# Choosing a temperature window for two conduction channels

A model of a defective oxide has two conduction channels in parallel, with temperature-independent prefactors $\sigma_1$ and $\sigma_2$:

$$\sigma=\sigma_1e^{-E_a/k_BT}+\sigma_2e^{-(T_M/T)^{1/4}}$$

Here $E_a$ is an activation energy and $T_M$ the Mott temperature. The curves are calculated from this expression.

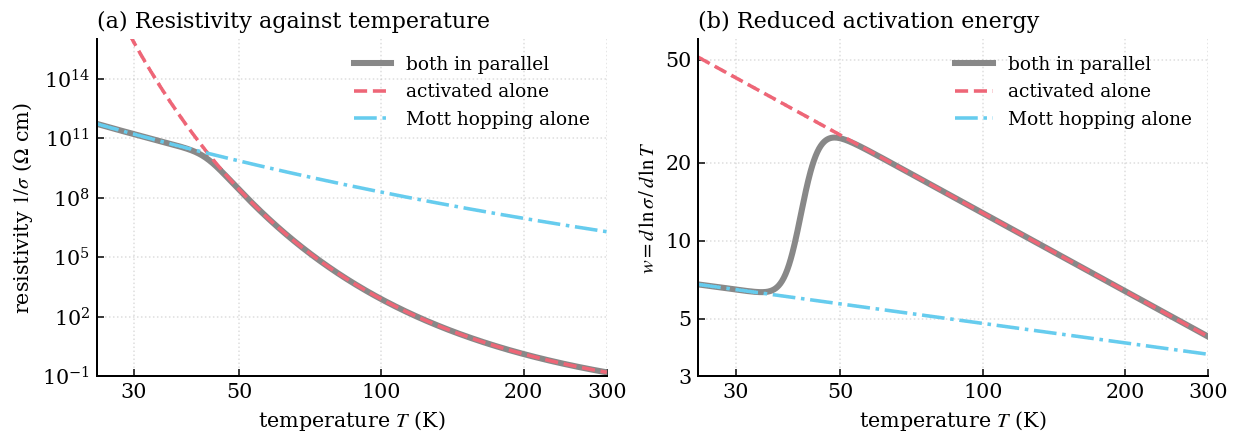

## Exercise

You can take dense data in only one of these windows:

- **A:** 26–33 K
- **B:** 40–46 K
- **C:** 60–200 K

Choose the best window for each aim below, and estimate the quantity from the figure.

1. Find $E_a$.
2. Find $T_M$, taking the Mott form as given.
3. Find $\sigma_1/\sigma_2$, with $E_a$ and $T_M$ already known.

## Solution

**1. Window C.** The grey curve in panel (b) follows the activated line throughout this window. For that channel $w=E_a/k_BT$. At 200 K, $w\approx6.4$, so

$$E_a\approx6.4\times(8.617\times10^{-5}\ \text{eV/K})\times200\ \text{K}\approx0.11\ \text{eV}.$$

**2. Window A.** Here grey lies on the Mott line, for which $w=\tfrac14(T_M/T)^{1/4}$. At 30 K, $w\approx6.5$, so

$$T_M=T(4w)^4\approx30\ \text{K}\times26^4\approx1.4\times10^7\ \text{K}.$$

The fourth power is costly: a 3% error in $w$ becomes about 12% in $T_M$. The window is also too narrow to test the exponent well. Across it, $w$ falls by only 6% for an exponent of 1/4, against 11% for 1/2.

**3. Window B.** Only here do both channels contribute substantially. The dashed and dash-dotted curves in panel (a) cross near 43 K, where the two conductivities are equal. Therefore

$$\ln\frac{\sigma_1}{\sigma_2}=\frac{E_a}{k_BT}-\left(\frac{T_M}{T}\right)^{1/4}.$$

The reading in part 1 gives $E_a/k_B\approx1280$ K, so the first term is 29.8. With $T_M\approx1.37\times10^7$ K from part 2, the second is 23.8. The difference is 6.0, and $\sigma_1/\sigma_2\approx e^{6.0}\approx400$. Since a 3% error in the first term alone changes this ratio by a factor of about 2.4, the graphical result is good to little better than its order of magnitude.

Panel (b) offers a check on the crossing. If the activated channel carries a fraction $f$ of the conductivity,

$$w=f\,w_\text{act}+(1-f)\,w_\text{Mott}.$$

At equal conductivities, grey must therefore sit at the arithmetic mean of the other two curves, which is not their visual midpoint on a logarithmic axis. Apply the same rule at the grey maximum and $f$ exceeds 0.9: the peak in $w$ marks a nearly completed takeover by the activated channel, not the point of equal conduction.

Cost: the calculation behind this took 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
